# How long does a chip of many lognormal links last?

**Student:** A chip has $N$ copper via-line links under stress, and each link has median lifetime $t_{50}$. Why isn't the median lifetime of the chip also $t_{50}$?

**Lecturer:** Because the chip has to keep every link alive. Let me fix the premises first.

1. The links are in series for reliability: the chip fails when its first link fails.
2. The link lifetimes $T_1,\dots,T_N$ are statistically independent.
3. Each $\ln T_i$ is normally distributed with mean $\ln t_{50}$ and standard deviation $s>0$. The logarithm is natural, and $t_{50}$ and $s$ are the same for all links.

At time $t_{50}$ a given link survives with probability $1/2$. By independence, all of them survive with probability $2^{-N}$. For $N\ge 2$ that is below one half, so the chip's median has already passed.

**Student:** Then do I divide by $N$? With $N$ links there are $N$ chances to fail.

**Lecturer:** Test that on a distribution where it works. If a link survived to time $t$ with probability $2^{-t/t_{50}}$, an exponential law, then $N$ links would survive with probability $2^{-Nt/t_{50}}$. Setting this to $1/2$ gives $t=t_{50}/N$. Your division belongs to the exponential law. Premise 3 gives a different law, so we have to redo the calculation.

## The exact median

**Lecturer:** Write the standard normal density and distribution function as

$$\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad \Phi(x)=\int_{-\infty}^{x}\varphi(y)\,dy .$$

By premise 3, one link has failed by time $t$ with probability

$$F(t)=P(\ln T_i\le \ln t)=\Phi\!\left(\frac{\ln(t/t_{50})}{s}\right).$$

The chip's lifetime is $\min_i T_i$. It exceeds $t$ exactly when every $T_i$ exceeds $t$, so independence gives

$$P(\min_i T_i>t)=[1-F(t)]^N .$$

The median $t_N$ of the chip makes this probability $1/2$:

$$[1-F(t_N)]^N=\tfrac12\quad\Longrightarrow\quad F(t_N)=1-2^{-1/N}\equiv p_N .$$

Since $F$ is continuous and strictly increasing from 0 to 1, there is one solution. Inverting $\Phi$ and then the logarithm,

$$\boxed{\,t_N=t_{50}\exp\!\left[s\,\Phi^{-1}\!\left(1-2^{-1/N}\right)\right]\,}$$

**Student:** The exponent has a plus sign. Shouldn't more links shorten the life?

**Lecturer:** The sign sits inside $\Phi^{-1}$. For $N=1$ we have $p_1=1/2$ and $\Phi^{-1}(1/2)=0$, which returns $t_{50}$. For $N\ge2$ we have $p_N<1/2$, so $\Phi^{-1}(p_N)$ is negative. As $N$ grows, $p_N$ falls and the median falls with it. To make the sign visible, define

$$z_N=-\Phi^{-1}(p_N),\qquad t_N=t_{50}\,e^{-s z_N}.$$

With the upper tail $Q(z)=1-\Phi(z)=\Phi(-z)$, the number $z_N$ solves $Q(z_N)=p_N$.

## The tail of the normal distribution

**Student:** I would like to see how $z_N$ depends on $N$ without an inverse function. Can we get that from $Q(z_N)=p_N$?

**Lecturer:** For large $N$, yes. We need $Q(z)$ at large $z$. Since $\varphi'(x)=-x\varphi(x)$, integration by parts gives, for $z>0$,

$$Q(z)=\int_z^\infty \frac1x\,\bigl[x\varphi(x)\bigr]dx=\frac{\varphi(z)}{z}-\int_z^\infty\frac{\varphi(x)}{x^2}\,dx .$$

The last integral is positive, so $Q(z)<\varphi(z)/z$. In that integral $1/x^2<1/z^2$ for $x>z$, so it is smaller than $Q(z)/z^2$, and therefore $Q(z)(1+1/z^2)>\varphi(z)/z$. Together,

$$\frac{z^2}{1+z^2}\,\frac{\varphi(z)}{z}<Q(z)<\frac{\varphi(z)}{z}.$$

The factor on the left tends to 1 as $z\to\infty$. Taking logarithms,

$$-\ln Q(z)=\frac{z^2}{2}+\ln z+\frac12\ln(2\pi)+o(1),$$

where $o(1)$ stands for a quantity that tends to zero in the limit considered.

**Student:** And the other side, $p_N$?

**Lecturer:** Put $a=(\ln 2)/N$, so that $p_N=1-e^{-a}$. For $a>0$,

$$a-\frac{a^2}{2}<1-e^{-a}<a .$$

Hence $p_N/a\to1$ as $N\to\infty$. With $L=\ln N$,

$$-\ln p_N=L-\ln\ln2+o(1).$$

Since $p_N\to0$, also $z_N\to\infty$, and we may use the tail formula at $z=z_N$. Equating the two logarithms gives

$$\frac{z_N^2}{2}+\ln z_N+\frac12\ln(2\pi)=L-\ln\ln2+o(1).\qquad(\ast)$$

## The leading term

**Lecturer:** Divide $(\ast)$ by $z_N^2/2$. The terms with $\ln z_N$ and the constants then vanish in the limit, which leaves

$$\frac{2L}{z_N^2}\to1,\qquad\text{that is}\qquad \frac{z_N}{\sqrt{2\ln N}}\to1 .$$

So, to leading order in the exponent,

$$\boxed{\,t_N\simeq t_{50}\exp\!\left[-s\sqrt{2\ln N}\right]\,}$$

**Student:** I object to that last step. You showed that the *ratio* of the exponents tends to 1. If the exponents are large, their difference could still be large, and then the two lifetimes would not agree at all.

**Lecturer:** The objection is sound. A ratio of exponents says nothing final about a ratio of lifetimes, so we need the next term. From the leading result, $\ln z_N=\frac12\ln(2L)+o(1)$. Insert this in $(\ast)$ and multiply by 2:

$$z_N^2=2L-\ln(2L)-\ln(2\pi)-2\ln\ln2+o(1)=2L-b_N+o(1),$$

$$b_N=\ln\!\left[4\pi(\ln2)^2\,\ln N\right].$$

Now factor the difference of squares:

$$z_N-\sqrt{2L}=\frac{z_N^2-2L}{z_N+\sqrt{2L}}=-\frac{b_N+o(1)}{z_N+\sqrt{2L}} .$$

The numerator grows like $\ln L$, the denominator like $2\sqrt{2L}$. The difference therefore tends to zero. For fixed $s$,

$$\frac{t_N}{t_{50}\,e^{-s\sqrt{2\ln N}}}=e^{-s(z_N-\sqrt{2L})}\to1 .$$

So the lifetimes do agree in the limit. Since $z_N+\sqrt{2L}=2\sqrt{2L}+o(1)$, we also obtain the correction itself:

$$z_N=\sqrt{2\ln N}-\frac{b_N}{2\sqrt{2\ln N}}+o\!\left(\frac{1}{\sqrt{\ln N}}\right).$$

**Student:** The correction has $\sqrt{\ln N}$ in the denominator. That shrinks slowly.

**Lecturer:** Yes, and its sign matters. Once $b_N$ is positive, the correction lowers $z_N$ and raises the lifetime. We'll put a number on that at the end.

**Student:** How does this compare with my division by $N$?

**Lecturer:** Form the ratio of the two answers:

$$\frac{t_N}{t_{50}/N}=\exp\!\left[L-s\sqrt{2L}+o(1)\right].$$

For fixed $s$ the term $L$ outgrows $\sqrt{2L}$, and the ratio tends to infinity. At large $N$ the lognormal chip outlives the estimate $t_{50}/N$.

## Can the formula be applied in two stages?

**Student:** Suppose I group the links into $M$ blocks of $M$ links, so $N=M^2$. A block has median $t_{50}e^{-sz_M}$. May I treat each block as one lognormal link of width $s$ and apply the formula again?

**Lecturer:** Work out what that would give. The second stage would multiply by another $e^{-sz_M}$, for a total exponent $-2sz_M$. The direct result has exponent $-sz_{M^2}$. But

$$\frac{z_{M^2}}{z_M}\to\frac{\sqrt{2\ln M^2}}{\sqrt{2\ln M}}=\sqrt2 ,$$

which is not 2. For large $M$ the two-stage answer is too short.

**Student:** So which premise did I break?

**Lecturer:** Premise 3, at the second stage. The minimum of $M$ lifetimes does not have a lognormal distribution of width $s$; if it did, the two exponents would have to agree. Grouping is harmless if you carry the block's true survival function $[1-F(t)]^M$. Then $M$ blocks survive with probability $\{[1-F(t)]^M\}^M=[1-F(t)]^{M^2}$, and the direct result returns.

## What if the links are not independent?

**Student:** I am still uneasy about premise 2. Links on one chip share a process history. If their lifetimes are correlated, is the result worthless?

**Lecturer:** Let's keep premises 1 and 3 and drop premise 2. The probability that at least one link has failed cannot exceed the sum of the separate probabilities:

$$P(\min_i T_i\le t)\le N F(t).$$

As long as $F(t)<1/(2N)$, this is below $1/2$ and the median has not been reached. In the other direction, the chip dies no later than link 1, so its median cannot exceed $t_{50}$. For any dependence between the links,

$$t_{50}\,e^{-s u_N}\le t_{\text{median}}\le t_{50},\qquad u_N=-\Phi^{-1}\!\left(\frac{1}{2N}\right).$$

The upper end is reached when all links have the same lifetime, $T_1=\dots=T_N$.

**Student:** And how far is the lower end from the independent result?

**Lecturer:** Compare the equations $Q(u_N)=1/(2N)$ and $Q(z_N)=p_N$, where $p_N$ behaves as $(\ln2)/N$. The derivation for $z_N$ carries over to $u_N$ with $\ln2$ replaced by $1/2$. Both numbers therefore differ from $\sqrt{2\ln N}$ by amounts that tend to zero, and so $u_N-z_N\to0$. For large $N$, dependence can lengthen the median up to $t_{50}$, but it can shorten it below the independent value by no more than a factor that tends to 1.

**Student:** So if I assume independence without being sure of it, my error is mostly on the pessimistic side.

**Lecturer:** In the large-$N$ limit, that is what the two bounds say about the median.

## A chip with many copper links

**Student:** Let me try numbers. Say the chip has $N=$ 10⁶ stressed Cu via-line links.

**Lecturer:** We need two parameters for the model. Take an assumed link median $t_{50}=$ 3 × 10⁹ s and an assumed width $s=$ 0.3, both at the chip's operating stress. The lifetimes that follow belong to this model.

**Student:** First the failed fraction per link at the chip's median: $p_N=1-2^{-1/N}=$ 6.93 × 10⁻⁷. Solving $Q(z_N)=p_N$ gives $z_N=$ 4.827. The chip's median is then

$t_N=t_{50}\,e^{-sz_N}=$ 7.05 × 10⁸ s,

which is 0.235 of the link median.

**Lecturer:** Now the leading form.

**Student:** $\sqrt{2\ln N}=$ 5.257, so the estimate is $t_{50}\,e^{-s\sqrt{2\ln N}}=$ 6.20 × 10⁸ s. That is below the exact median by 12 %.

**Lecturer:** The direction agrees with the sign of the correction. Include it.

**Student:** With $b_N=$ 4.42, the corrected value is $z_N\approx$ 4.836, and the lifetime becomes 7.03 × 10⁸ s. That is closer to the exact median.

The chip's median lifetime, divided by the link median $t_{50}$, is plotted against the number of links $N$ for fixed $s=$ 0.3. The leading form stays below the exact median over the whole range shown, and the gap narrows as $N$ grows. Division by $N$ gives a far shorter life than either.

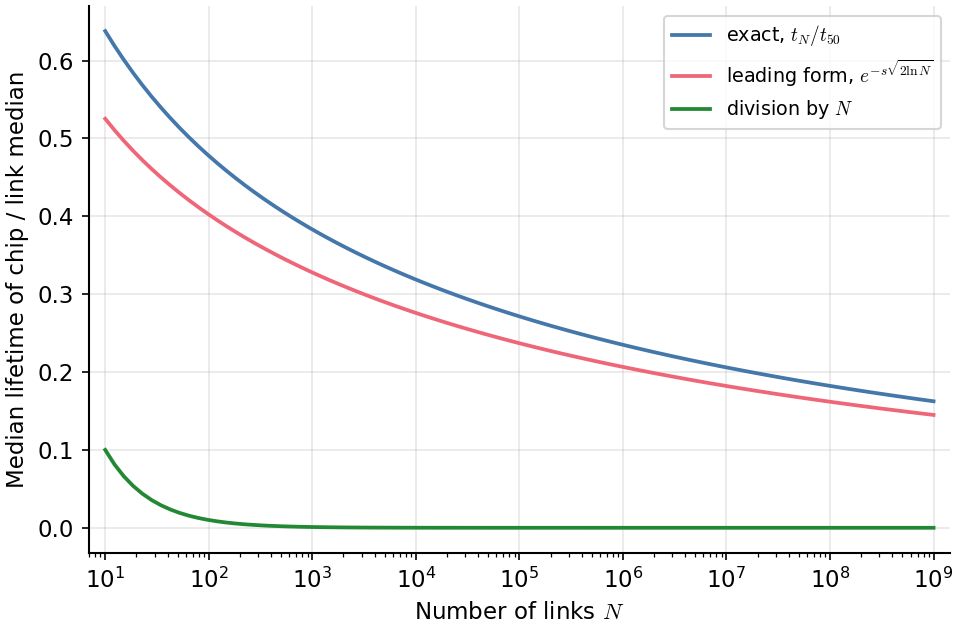

**Lecturer:** And your worry about correlated links?

**Student:** Here $u_N=$ 4.892, so the lower bound is $t_{50}\,e^{-su_N}=$ 6.92 × 10⁸ s. Whatever the dependence between the links, the chip's median in this model cannot fall more than 1.9 % below the independent result.